# Condition number of the screened discrete Poisson operator

## Model and conventions

A semiconductor of uniform permittivity $\varepsilon$ and temperature $T$ occupies $0\le x\le L$. The net density $C$ of ionised dopants (donors minus acceptors) does not depend on the potential, and $q>0$ is the elementary charge. The carriers are in thermal equilibrium and obey Boltzmann statistics with intrinsic density $n_i$. The potential $\psi$ is measured from the value at which $n=p$, so that with $u=q\psi/k_BT$

$$n=n_ie^{u},\qquad p=n_ie^{-u},\qquad \varepsilon\,\psi''=-q\,(p-n+C).$$

The potential is prescribed at both ends (Dirichlet conditions). The mesh has $N\ge3$ equal intervals of width $h=L/N$, and the unknowns are the interior values $u_1,\dots,u_{N-1}$. Vector norms are Euclidean. The condition number of a symmetric positive definite matrix is the ratio $\lambda_{\max}/\lambda_{\min}$ of its extreme eigenvalues.

## Problem 1. The Newton matrix

Discretise Poisson's equation with the three-point second difference and find the matrix of a Newton step. Evaluate it for uniform doping and a potential that makes every interior node neutral.

**Solution.** In terms of $u$, the equation at node $j$ is

$$F_j=\frac{2u_j-u_{j-1}-u_{j+1}}{h^2}+\frac{q^2}{\varepsilon k_BT}\,(n_j-p_j-C_j)=0 .$$

A Newton step solves $A\,\delta u=-F$ with $A_{jk}=\partial F_j/\partial u_k$. Since $\partial(n-p)/\partial u=n+p$,

$$A_{jj}=\frac{2}{h^2}+w_j,\qquad A_{j,j\pm1}=-\frac1{h^2},\qquad w_j=\frac{q^2(n_j+p_j)}{\varepsilon k_BT}. \tag{1}$$

The end values $u_0$ and $u_N$ enter $F$ but not $A$.

At a neutral node $n-p=C$ and $np=n_i^2$, so $(n+p)^2=C^2+4n_i^2$. For uniform $C$ all the $w_j$ then equal $1/L_D^2$, where the Debye length is

$$L_D=\sqrt{\frac{\varepsilon k_BT}{q^2\sqrt{C^2+4n_i^2}}}. \tag{2}$$

Both carrier types screen, and for $C=0$ the density in the denominator is $2n_i$. The matrix becomes

$$A=K+\frac{1}{L_D^2}\,I,$$

where $I$ is the identity and $K$ has $2/h^2$ on the diagonal and $-1/h^2$ next to it.

## Problem 2. The spectrum

Find all eigenvalues of $A=K+I/L_D^2$.

**Solution.** Try $v_j=\sin j\varphi$, which vanishes at $j=0$. It also vanishes at $j=N$ if $\varphi=m\pi/N$ with integer $m$. The addition theorem gives

$$2\sin j\varphi-\sin(j-1)\varphi-\sin(j+1)\varphi=4\sin^2\frac{\varphi}{2}\,\sin j\varphi ,$$

so $v$ is an eigenvector with eigenvalue

$$\lambda_m=\frac{4}{h^2}\sin^2\frac{m\pi}{2N}+\frac1{L_D^2},\qquad m=1,\dots,N-1. \tag{3}$$

These $N-1$ values increase strictly with $m$, so they are distinct and make up the whole spectrum. They are positive, so $A$ is positive definite. Screening shifts every eigenvalue of $K$ by the same amount $1/L_D^2$.

## Problem 3. The condition number

Find the condition number $\kappa$. Derive a form without trigonometric functions and bound its error.

**Solution.** Put

$$\theta=\frac{\pi}{2N}=\frac{\pi h}{2L},\qquad s=\frac{h^2}{4L_D^2}.$$

The extreme eigenvalues belong to $m=1$ and $m=N-1$. With $\sin[(N-1)\theta]=\cos\theta$, equation (3) gives

$$\kappa=\frac{\cos^2\theta+s}{\sin^2\theta+s}. \tag{4}$$

Its derivative with respect to $s$ is $-\cos2\theta/(\sin^2\theta+s)^2$, which is negative because $\theta<\pi/4$. Screening therefore lowers $\kappa$ from the unscreened value $\cot^2\theta$.

Replacing $\cos\theta$ by 1 and $\sin\theta$ by $\theta$ defines the approximation

$$\boxed{\;\kappa_a=\frac{1+s}{\theta^2+s}=\frac{4/h^2+1/L_D^2}{\pi^2/L^2+1/L_D^2}\;} \tag{5}$$

To bound its error, subtract (4) from (5):

$$\kappa_a-\kappa=\frac{(\sin^2\theta-\theta^2\cos^2\theta)+s\,(2\sin^2\theta-\theta^2)}{(\theta^2+s)(\sin^2\theta+s)}.$$

The first bracket of the numerator is positive because $\tan\theta>\theta$. The second is positive because $\sin^2\theta>\theta^2\cos^2\theta>\theta^2/2$ for $\theta<\pi/4$. Hence $\kappa<\kappa_a$.

For a bound from the other side, use $\cos^2\theta+s>(1+s)\cos^2\theta$ in the numerator of (4) and $\sin^2\theta<\theta^2$ in its denominator. Together,

$$\kappa_a\cos^2\theta<\kappa<\kappa_a . \tag{6}$$

The relative deviation $(\kappa_a-\kappa)/\kappa_a$ is thus below $\sin^2(\pi/2N)$ for every Debye length.

## Problem 4. Saturation

How does the condition number behave when the region is lengthened at fixed $h$, and when the mesh is refined at fixed $L$?

**Solution.** Multiplying the numerator and denominator of (5) by $L_D^2$ gives

$$\kappa_a=\frac{\kappa_\infty}{1+(\pi L_D/L)^2},\qquad \kappa_\infty=1+\frac{4L_D^2}{h^2}. \tag{7}$$

As $L\to\infty$ at fixed $h$, $\kappa_a$ rises to $\kappa_\infty$ and $\theta$ goes to zero. By (6), $\kappa$ has the same limit. The crossover length is $\pi L_D$: $\kappa_a$ reaches one half of $\kappa_\infty$ at $L=\pi L_D$ and nine tenths of it at $L=3\pi L_D$. For $L\gg\pi L_D$ the smallest eigenvalue is set by the screening term, and the length drops out.

As $h\to0$ at fixed $L$ and $L_D$, equations (5) and (6) give

$$h^2\kappa\;\to\;\frac{4}{\pi^2/L^2+1/L_D^2}.$$

Screening caps the growth of $\kappa$ with length, while the growth as $h^{-2}$ under refinement remains.

The length $L$ is varied at fixed $h$ in the plot, which shows $\kappa$ from (4) without screening and for $L_D/h$ = 3, 10 and 30. Each screened curve follows the unscreened growth, close to $L^2$, while $L\ll\pi L_D$, and levels off at its own $\kappa_\infty$ for $L\gg\pi L_D$. The marked lines are the crossover length and the limit $\kappa_\infty$ = 401 for $L_D/h$ = 10.

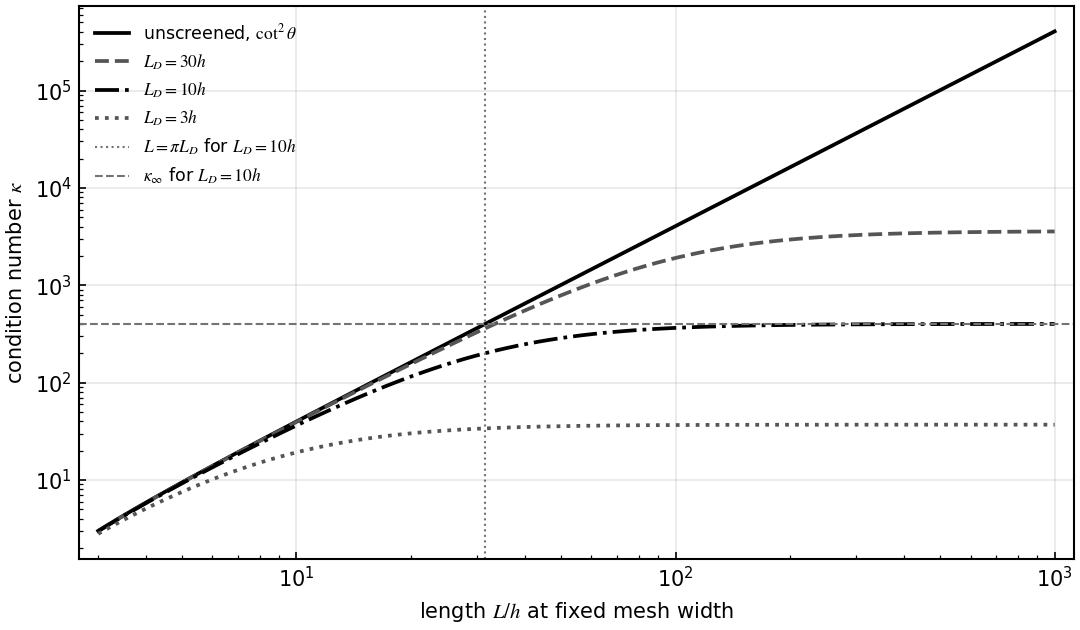

## Problem 5. Nonuniform densities and the cost of an iteration

Let the $w_j$ in (1) vary, with $w_j\ge1/L_*^2$ at every node, and let $D$ be the diagonal part of $A$. Bound the condition number of the scaled matrix $\hat A=D^{-1/2}AD^{-1/2}$. Then find how many Jacobi sweeps suffice to reduce the error of the linear solve by a factor $\eta<1$.

**Solution.** Write $A=D-B$, where $B=(2/h^2)I-K$. By Problem 2, $B$ has the eigenvalues $(2/h^2)\cos(m\pi/N)$, whose largest modulus is $(2/h^2)\cos2\theta$. Every diagonal entry of $D$ is at least $2/h^2+1/L_*^2$. For any real vector $y$ it follows that

$$|y^{\mathsf T}By|\le\frac{2\cos2\theta}{h^2}\,y^{\mathsf T}y\le\rho\;y^{\mathsf T}Dy,\qquad \rho=\frac{\cos2\theta}{1+2s_*},$$

with $s_*=h^2/4L_*^2$. Substituting $y=D^{-1/2}z$ shows that the symmetric matrix $G=D^{-1/2}BD^{-1/2}$ has its eigenvalues in $[-\rho,\rho]$. Those of $\hat A=I-G$ lie in $[1-\rho,1+\rho]$, and so

$$\kappa(\hat A)\le\frac{1+\rho}{1-\rho}=\frac{\cos^2\theta+s_*}{\sin^2\theta+s_*}\equiv\kappa_* . \tag{8}$$

This is (4) with $L_D=L_*$. The uniform result, taken at the longest local Debye length, bounds the condition number of the scaled nonuniform matrix. Equality holds when every $w_j$ equals $1/L_*^2$.

A Jacobi sweep for $Ay=b$ replaces $y$ by $D^{-1}(By+b)$. It multiplies the weighted error $D^{1/2}e$ by $G$, where $e$ is the difference between $y$ and the solution. The norm of the weighted error is therefore multiplied by at most $\rho=(\kappa_*-1)/(\kappa_*+1)$ in each sweep. A reduction by $\eta$ is guaranteed after $\nu$ sweeps if

$$\nu>\frac{\ln(1/\eta)}{\ln\left[(\kappa_*+1)/(\kappa_*-1)\right]}. \tag{9}$$

## Problem 6. The intrinsic layer of a PIN diode

Model the intrinsic silicon layer of a PIN diode as a region with $C=0$ and a length of 50 µm, at 300 K, divided into 50 intervals. The static relative permittivity is 11.7 (compiled value, Ioffe Institute). Take an assumed intrinsic density $n_i$ of 10¹⁰ cm⁻³. Represent the p and n regions by the end values $u_0=-u_b$ and $u_N=u_b$, where $u_b=\ln(n_b/n_i)$ and the majority density $n_b$ at each end is assumed to be 10¹⁶ cm⁻³. The results below are those of this model.

**(a)** Newton's method starts from neutrality at the interior nodes. Find the condition number of the first matrix. Is it saturated?

**(b)** What uniform doping would bring $\kappa_a$ to nine tenths of $\kappa_\infty$? Compare several dopings, including the number of sweeps for $\eta$ = 10⁻⁶.

**(c)** What can be said about the later Newton matrices of the undoped layer? Check the answer on a linear potential ramp.

**Solution.**

**(a)** The starting values are $u_j=0$. The end values do not enter the matrix, so it is the uniform one of Problem 2. The mesh width is $h$ = 1 µm, and (2) gives $L_D$ = 28.9 µm. Equations (4) and (5) yield

$\kappa$ = 777.2 and $\kappa_a$ = 777.8.

Their relative deviation is 0.073 %, within the bound of 0.099 % from (6).

The ratio $L/\pi L_D$ is 0.551. The layer is shorter than the crossover length, so the condition number is **not saturated**. The saturation value $\kappa_\infty$ = 3344 is too large by a factor of 4.30. Without screening the condition number would be $\cot^2\theta$ = 1013, and the intrinsic carriers lower it by 23 %.

**(b)** By Problem 4 the condition is $L_D=L/3\pi$. Inserting it in (2) gives

$$|C|=\sqrt{\left(\frac{9\pi^2\varepsilon k_BT}{q^2L^2}\right)^2-4n_i^2},$$

which is 5.94 × 10¹¹ cm⁻³. The table lists the results for the neutral start at the same length and mesh. The last column is the smallest integer that satisfies (9) with $\kappa_*=\kappa$.

| $C$ (cm⁻³) | $L_D$ (µm) | $L/\pi L_D$ | $\kappa$ | $\kappa_a$ | $\kappa_\infty$ | $\nu$ |
|---|---|---|---|---|---|---|
| 0 | 28.9 | 0.551 | 777.2 | 777.8 | 3344 | 5369 |
| 10¹¹ | 12.8 | 1.24 | 398.3 | 398.7 | 656.6 | 2752 |
| 10¹² | 4.09 | 3.89 | 63.59 | 63.65 | 67.85 | 440 |
| 10¹⁴ | 0.409 | 38.9 | 1.667 | 1.668 | 1.669 | 10 |

**(c)** Once the potential varies across the layer, $n_j+p_j=2n_i\cosh u_j$ and

$$w_j=\frac{\cosh u_j}{L_D^2}\ge\frac1{L_D^2},$$

with $L_D$ the intrinsic Debye length of part (a). Problem 5 applies with $L_*=L_D$, whatever the values $u_j$.

For the ramp $u_j=u_b(2j/N-1)$, with $u_b$ = 13.8, numerical diagonalisation of (1) gives a condition number of 1.30 × 10⁴. This exceeds the value of part (a), so (4) is no bound on the unscaled matrix. The scaled matrix $\hat A$ of the same ramp has a condition number of 150, in agreement with (8).

By (8) and (9), every Newton matrix of this layer on this mesh, from the neutral start to the converged potential, has a condition number of at most 777.2 after diagonal scaling, and 5369 Jacobi sweeps suffice to reduce the weighted error of its linear solve by the factor $\eta$.